\section*{Splitting of two equivalent bond stretches: a lost factor $1/2$}

The first calculation of the splitting below is \textbf{wrong}: it gives twice the correct first-order value. The model and the eigenvalues that precede it are correct and serve the mended derivation too.

\subsection*{Model and conventions}

Two atoms Y are bound to one atom X. The unit vectors $\mathbf e_1,\mathbf e_2$ point from X to the two Y at equilibrium, with $\mathbf e_1\cdot\mathbf e_2=\cos\phi$. Inverse masses: $\mu_X=1/m_X$, $\mu_Y=1/m_Y$. For small displacements $\mathbf u_1,\mathbf u_2,\mathbf u_X$ of the atoms, the bond stretches are, to first order,
\begin{equation}
r_i=\mathbf e_i\cdot(\mathbf u_i-\mathbf u_X),\qquad i=1,2 .
\end{equation}
Premise: the potential is harmonic and depends on these two coordinates alone. Bending, and the bonds from X to the rest of the framework, carry no restoring force in the model:
\begin{equation}
V=\tfrac12 f_r\,(r_1^2+r_2^2)+f_{rr}\,r_1r_2,\qquad f_r>|f_{rr}| .
\label{eq:V}
\end{equation}
With the bond tensions $T_i=\partial V/\partial r_i$, Newton's law gives $\ddot{\mathbf u}_i=-\mu_YT_i\mathbf e_i$ and $\ddot{\mathbf u}_X=\mu_X(T_1\mathbf e_1+T_2\mathbf e_2)$. Project on the bonds and collect $r_1,r_2$ in a column $\mathbf r$:
\begin{equation}
\ddot{\mathbf r}=-GF\,\mathbf r,\qquad
G=\begin{pmatrix}\mu_X+\mu_Y&\mu_X\cos\phi\\ \mu_X\cos\phi&\mu_X+\mu_Y\end{pmatrix},\qquad
F=\begin{pmatrix}f_r&f_{rr}\\ f_{rr}&f_r\end{pmatrix}.
\label{eq:GF}
\end{equation}
A normal mode varies as $\cos\omega t$, so $\lambda=\omega^2$ is an eigenvalue of $GF$. Its wavenumber is $\tilde\nu=\omega/(2\pi c)$, with $c$ the speed of light.

$G$ and $F$ share the eigenvectors $(1,1)$, the symmetric stretch s, and $(1,-1)$, the antisymmetric stretch a. Their eigenvalues therefore multiply. With the upper sign for s throughout,
\begin{equation}
\lambda_{s,a}=(f_r\pm f_{rr})(\mu_X+\mu_Y\pm\mu_X\cos\phi)=\lambda_0(1\pm\alpha)(1\pm\beta),
\label{eq:lam}
\end{equation}
where
\begin{equation}
\lambda_0=f_r(\mu_X+\mu_Y),\qquad
\alpha=\frac{f_{rr}}{f_r},\qquad
\beta=\frac{\mu_X\cos\phi}{\mu_X+\mu_Y}.
\end{equation}
Here $\alpha$ is the potential coupling and $\beta$ the kinetic coupling, which comes from the recoil of the shared atom. Both are below 1 in magnitude, so both eigenvalues are positive. The group wavenumber is that of one uncoupled bond, $\tilde\nu_0=\sqrt{\lambda_0}/(2\pi c)$. Wanted: the signed splitting $\Delta=\tilde\nu_s-\tilde\nu_a$.

\paragraph{Example.} A model CH$_2$ group stands for a methylene bridge Si--CH$_2$--Si in an organosilicate dielectric. Assumed parameters: $f_r=470$ N/m, $f_{rr}=5$ N/m, $\phi=108^\circ$. Given masses: $m_{\rm C}=12$ amu, $m_{\rm H}=1.008$ amu. All results below are the model's. The parameters give
\begin{equation}
\tilde\nu_0=2928.9\ \mathrm{cm^{-1}},\qquad
\alpha=0.01064,\qquad
\beta=-0.02395.
\end{equation}

\subsection*{The wrong attempt}

The superscript w marks wrong results.

Step 1. Multiply out \eqref{eq:lam} and drop the second-order product $\alpha\beta$:
\begin{equation}
\frac{\lambda_{s,a}-\lambda_0}{\lambda_0}\approx\pm(\alpha+\beta).
\tag{W1}\label{eq:W1}
\end{equation}
Step 2. Take the relative shift of the eigenvalue as the relative shift of the line:
\begin{equation}
\frac{\tilde\nu^{\rm w}_{s,a}-\tilde\nu_0}{\tilde\nu_0}=\pm(\alpha+\beta)\qquad\text{(wrong)}.
\tag{W2}\label{eq:W2}
\end{equation}
Step 3. Subtract the two lines:
\begin{equation}
\Delta^{\rm w}=2(\alpha+\beta)\,\tilde\nu_0\qquad\text{(wrong)}.
\tag{W3}\label{eq:W3}
\end{equation}
For the model CH$_2$ group the attempt puts the symmetric stretch at $2889.9$ cm$^{-1}$ and the antisymmetric stretch at $2967.9$ cm$^{-1}$. Its wrong answer is $\Delta^{\rm w}=-78.0$ cm$^{-1}$.

\subsection*{The symptom}

\paragraph{A case that can be solved by inspection.} Take a linear Y--X--Y unit, $\phi=\pi$, with $f_{rr}=0$. Put $\epsilon=m_Y/m_X$.

Symmetric stretch: X is at rest and each Y moves on one spring, so $\omega_s^2=f_r/m_Y$.

Antisymmetric stretch: both Y move by $u$ in the same direction along the axis. Zero total momentum moves X by $-2\epsilon u$. Each bond changes length by $(1+2\epsilon)u$ in magnitude, so $\omega_a^2=(1+2\epsilon)f_r/m_Y$. Hence
\begin{equation}
\frac{\tilde\nu_a}{\tilde\nu_s}=\sqrt{1+2\epsilon}=1+\epsilon+O(\epsilon^2).
\label{eq:lin}
\end{equation}
The same case has $\alpha=0$ and $\beta=-\epsilon/(1+\epsilon)$, for which \eqref{eq:W2} predicts
\begin{equation}
\frac{\tilde\nu^{\rm w}_a}{\tilde\nu^{\rm w}_s}=\frac{1-\beta}{1+\beta}=1+2\epsilon .
\end{equation}
This is the square of \eqref{eq:lin}. With the masses of C and H the ratio is $1.1680$ where it should be $1.0807$. The attempt has delivered a ratio of eigenvalues in place of a ratio of wavenumbers. The two already differ at first order in $\epsilon$, so dropped second-order terms cannot be the cause.

\paragraph{Substituting back.} In the difference of the eigenvalues \eqref{eq:lam} the product $\alpha\beta$ cancels. With no expansion,
\begin{equation}
\tilde\nu_s^2-\tilde\nu_a^2=\frac{\lambda_s-\lambda_a}{(2\pi c)^2}=2(\alpha+\beta)\,\tilde\nu_0^2 .
\label{eq:sq}
\end{equation}
The lines of \eqref{eq:W2} give $4(\alpha+\beta)\tilde\nu_0^2$ for the same difference of squares. Unless $\alpha+\beta=0$, they give twice the difference of the eigenvalues from which they were obtained, however weak the coupling.

\subsection*{The faulty line}

Line \eqref{eq:W1} is right to first order, and \eqref{eq:W3} follows from \eqref{eq:W2}. The fault is \eqref{eq:W2}, which treats $\tilde\nu$ as proportional to $\lambda$. In fact $\tilde\nu\propto\lambda^{1/2}$, and logarithmic differentiation gives
\begin{equation}
\frac{d\tilde\nu}{\tilde\nu}=\frac12\,\frac{d\lambda}{\lambda}.
\label{eq:half}
\end{equation}
The factor $1/2$ was forgotten. A check of units cannot find it, since both relative shifts are pure numbers.

\subsection*{The mended derivation}

Take the square root of \eqref{eq:lam} first:
\begin{equation}
\tilde\nu_{s,a}=\tilde\nu_0\sqrt{(1\pm\alpha)(1\pm\beta)} .
\label{eq:full}
\end{equation}
Then expand each factor with $\sqrt{1+x}=1+x/2-x^2/8+\dots$ and multiply. Through second order in the couplings,
\begin{equation}
\frac{\tilde\nu_{s,a}}{\tilde\nu_0}\approx1\pm\frac{\alpha+\beta}{2}-\frac{(\alpha-\beta)^2}{8}.
\label{eq:exp}
\end{equation}
At first order each line moves by $\tfrac12(\alpha+\beta)\tilde\nu_0$, the two in opposite directions. The second-order term is common to both and drops out of the difference:
\begin{equation}
\boxed{\;\frac{\tilde\nu_s-\tilde\nu_a}{\tilde\nu_0}\approx\alpha+\beta
=\frac{f_{rr}}{f_r}+\frac{\mu_X\cos\phi}{\mu_X+\mu_Y}\;}
\label{eq:res}
\end{equation}
No $1/2$ shows in this result, because the 2 from the opposite shifts cancels the $1/2$ of \eqref{eq:half}. The attempt kept the first factor and lost the second.

Premises of \eqref{eq:res}: small displacements, two equivalent bonds, the potential \eqref{eq:V}, and $|\alpha|,|\beta|\ll1$.

\paragraph{Group frequency and remainder.} By \eqref{eq:exp} the centre of the doublet, $\bar\nu=(\tilde\nu_s+\tilde\nu_a)/2$, is
\begin{equation}
\bar\nu\approx\tilde\nu_0\left[1-\frac{(\alpha-\beta)^2}{8}\right].
\label{eq:mean}
\end{equation}
To first order it stays at $\tilde\nu_0$, which is fixed by the force constant and the two masses of one bond. In the example it lies $0.44$ cm$^{-1}$ below $\tilde\nu_0$.

Write the left side of \eqref{eq:sq} as $2\bar\nu\Delta$. Then
\begin{equation}
\Delta=(\alpha+\beta)\frac{\tilde\nu_0^2}{\bar\nu}
\approx(\alpha+\beta)\,\tilde\nu_0\left[1+\frac{(\alpha-\beta)^2}{8}\right],
\label{eq:rem}
\end{equation}
where the first equality involves no expansion. The leading relative correction to \eqref{eq:res} is $(\alpha-\beta)^2/8$, or $0.015$\,\% in the example.

\paragraph{Order of the lines.} By \eqref{eq:rem}, $\Delta$ has the sign of $\alpha+\beta$. An obtuse angle makes $\beta$ negative and favours the antisymmetric stretch as the upper line. A positive $f_{rr}$ acts the other way. In the example the potential part is $\alpha\tilde\nu_0=31.2$ cm$^{-1}$ and the kinetic part is $\beta\tilde\nu_0=-70.1$ cm$^{-1}$. The kinetic part is larger in magnitude, so $\tilde\nu_a>\tilde\nu_s$. The lines would coincide at $f_{rr}=-\beta f_r=11.3$ N/m.

The wrong attempt has the right order of the lines and, to first order, the right centre. Neither feature exposes the slip.

\subsection*{Size of the error}

Divide \eqref{eq:W3} by \eqref{eq:rem}. For $\alpha+\beta\ne0$,
\begin{equation}
\frac{\Delta^{\rm w}}{\Delta}=\frac{2\bar\nu}{\tilde\nu_0}\approx2-\frac{(\alpha-\beta)^2}{4}.
\end{equation}
To leading order the error is as large as the splitting itself, and each line is placed too far out by $|\Delta|/2$.

The table gives the model CH$_2$ group and its deuterated form, with $m_{\rm D}=2.014$ amu. In the Born--Oppenheimer approximation the force constants and the angle are the same for both. Wavenumbers are in cm$^{-1}$.

\begin{center}
\begin{tabular}{lrr}
\hline
 & CH$_2$ & CD$_2$\\
\hline
$\alpha+\beta$ (pure number) & $-0.01331$ & $-0.03377$\\
$\tilde\nu_0$ & $2928.9$ & $2150.7$\\
$\tilde\nu_s$ from \eqref{eq:full} & $2909.0$ & $2113.6$\\
$\tilde\nu_a$ from \eqref{eq:full} & $2948.0$ & $2186.2$\\
$\Delta$ from \eqref{eq:full} & $-38.98$ & $-72.66$\\
$\Delta$ from \eqref{eq:res} & $-38.98$ & $-72.63$\\
\hline
$\tilde\nu_s^{\rm w}$ (wrong) & $2889.9$ & $2078.1$\\
$\tilde\nu_a^{\rm w}$ (wrong) & $2967.9$ & $2223.4$\\
$\Delta^{\rm w}$ (wrong) & $-77.95$ & $-145.27$\\
Error $\Delta^{\rm w}-\Delta$ & $-38.97$ & $-72.61$\\
$\Delta^{\rm w}/\Delta$ (pure number) & $1.9997$ & $1.9992$\\
\hline
\end{tabular}
\end{center}

For CH$_2$ the attempt puts the symmetric line $19.0$ cm$^{-1}$ too low and the antisymmetric line $19.9$ cm$^{-1}$ too high. Each error is below 1\,\% of the line position, while the splitting is almost doubled. For CD$_2$ the smaller $\mu_Y$ increases $|\beta|$, and the absolute error is larger.

\paragraph{Effect on a fitted force constant.} Treat the CH$_2$ splitting from \eqref{eq:full} as a reading, with $f_r$, $\beta$ and $\tilde\nu_0$ known. Solve \eqref{eq:res} and \eqref{eq:W3} for the interaction constant:
\begin{equation}
f_{rr}\approx f_r\left(\frac{\Delta}{\tilde\nu_0}-\beta\right),\qquad
f_{rr}^{\rm w}=f_r\left(\frac{\Delta}{2\tilde\nu_0}-\beta\right).
\end{equation}
The mended formula returns $5.00$ N/m. The wrong one returns $8.13$ N/m, which is $63$\,\% too high. To first order $f_{rr}^{\rm w}=f_r(\alpha-\beta)/2$. The slip thus mixes the kinetic coupling into the force constant, and a factor 2 applied to the fitted value does not repair it.

Solving for the interaction constant amounts to finding where a curve of the splitting against $f_{rr}$ meets the reading $\Delta=-38.98$ cm$^{-1}$, as the figure shows for the model CH$_2$ group with $f_r=470$ N/m and $\phi=108^\circ$ held fixed. The mended formula cannot be told from the full result on this scale, while the wrong line has twice the slope and shares with them only the zero at $f_{rr}=11.3$ N/m. It therefore meets the reading at $8.13$ N/m, halfway between the true $5$ N/m and that zero.

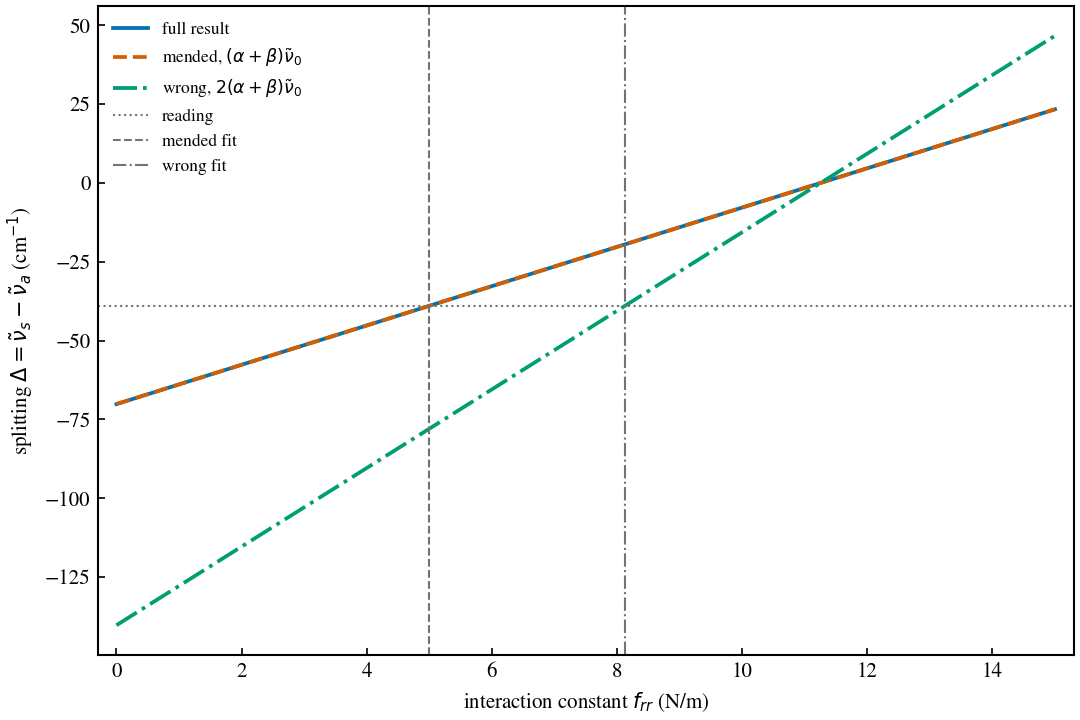

\subsection*{Unequal bonds}

Allow different end atoms and force constants: $G_{ii}=\mu_X+\mu_{Y_i}$, $G_{12}=\mu_X\cos\phi$, $F_{12}=f_{rr}$, and $F$ positive definite with diagonal elements $F_{11},F_{22}$. Then
\begin{equation}
GF=\begin{pmatrix}G_{11}F_{11}+G_{12}F_{12}&p\\ q&G_{22}F_{22}+G_{12}F_{12}\end{pmatrix},
\end{equation}
with the couplings $p=G_{11}F_{12}+G_{12}F_{22}$ and $q=G_{12}F_{11}+G_{22}F_{12}$. Let the detuning be $d=G_{11}F_{11}-G_{22}F_{22}>0$. The secular equation has the roots
\begin{equation}
\lambda_{1,2}=\frac{G_{11}F_{11}+G_{22}F_{22}}{2}+G_{12}F_{12}\pm\frac S2,\qquad
S=\sqrt{d^2+4pq},
\end{equation}
with the upper sign for mode 1. The second row of $GF$ gives the amplitude ratio of mode 1, the first row that of mode 2:
\begin{equation}
\left(\frac{r_2}{r_1}\right)_{1}=\frac{2q}{d+S},\qquad
\left(\frac{r_1}{r_2}\right)_{2}=-\frac{2p}{d+S}.
\label{eq:mix}
\end{equation}
For $|p|,|q|\ll d$ these tend to $q/d$ and $-p/d$. Each mode stays localised in one bond when the coupling is small against the difference of the $G_{ii}F_{ii}$.

Two cases of the model:
\begin{itemize}
\item CHD, with bond 1 the C--H bond. Here $|q|/d=0.040$, and the ratios \eqref{eq:mix} are $-0.039$ and $0.029$. The modes are localised: a C--H stretch at $2929.3$ cm$^{-1}$ and a C--D stretch at $2149.2$ cm$^{-1}$.
\item CH$_2$ with inequivalent bonds, $F_{11}$ raised and $F_{22}$ lowered from $f_r$ by an assumed $4$ N/m. Here $|q|/d=0.79$, and the ratios are $-0.56$ and $0.54$. In each mode the second bond has more than half the amplitude of the leading one.
\end{itemize}

The criterion can be put in wavenumbers. Let $\delta$ be the difference of the uncoupled wavenumbers $\sqrt{G_{ii}F_{ii}}/(2\pi c)$ of two nearly equal bonds. Let $\lambda_0$, $\tilde\nu_0$, $\alpha$, $\beta$ and $\Delta$ refer to the equivalent pair with the averaged parameters. Write $G_{11},G_{22}$ as their mean times $1\pm g$, and $F_{11},F_{22}$ as their mean times $1\pm h$. Then
\begin{equation}
p=\lambda_0(\alpha+\beta+\alpha g-\beta h),\qquad
q=\lambda_0(\alpha+\beta-\alpha g+\beta h).
\end{equation}
Assume $|\alpha|,|\beta|,|g|,|h|\ll1$ and $|\alpha g-\beta h|\ll|\alpha+\beta|$. To leading order $d\approx2\lambda_0\delta/\tilde\nu_0$ and $p\approx q\approx\lambda_0\Delta/\tilde\nu_0$, so
\begin{equation}
\left(\frac{r_2}{r_1}\right)_{1}\approx\frac{\Delta}{2\delta},\qquad |\Delta|\ll\delta\ll\tilde\nu_0 .
\end{equation}
Inserting $\Delta^{\rm w}$ together with a correct $\delta$ doubles the amplitude assigned to the second bond.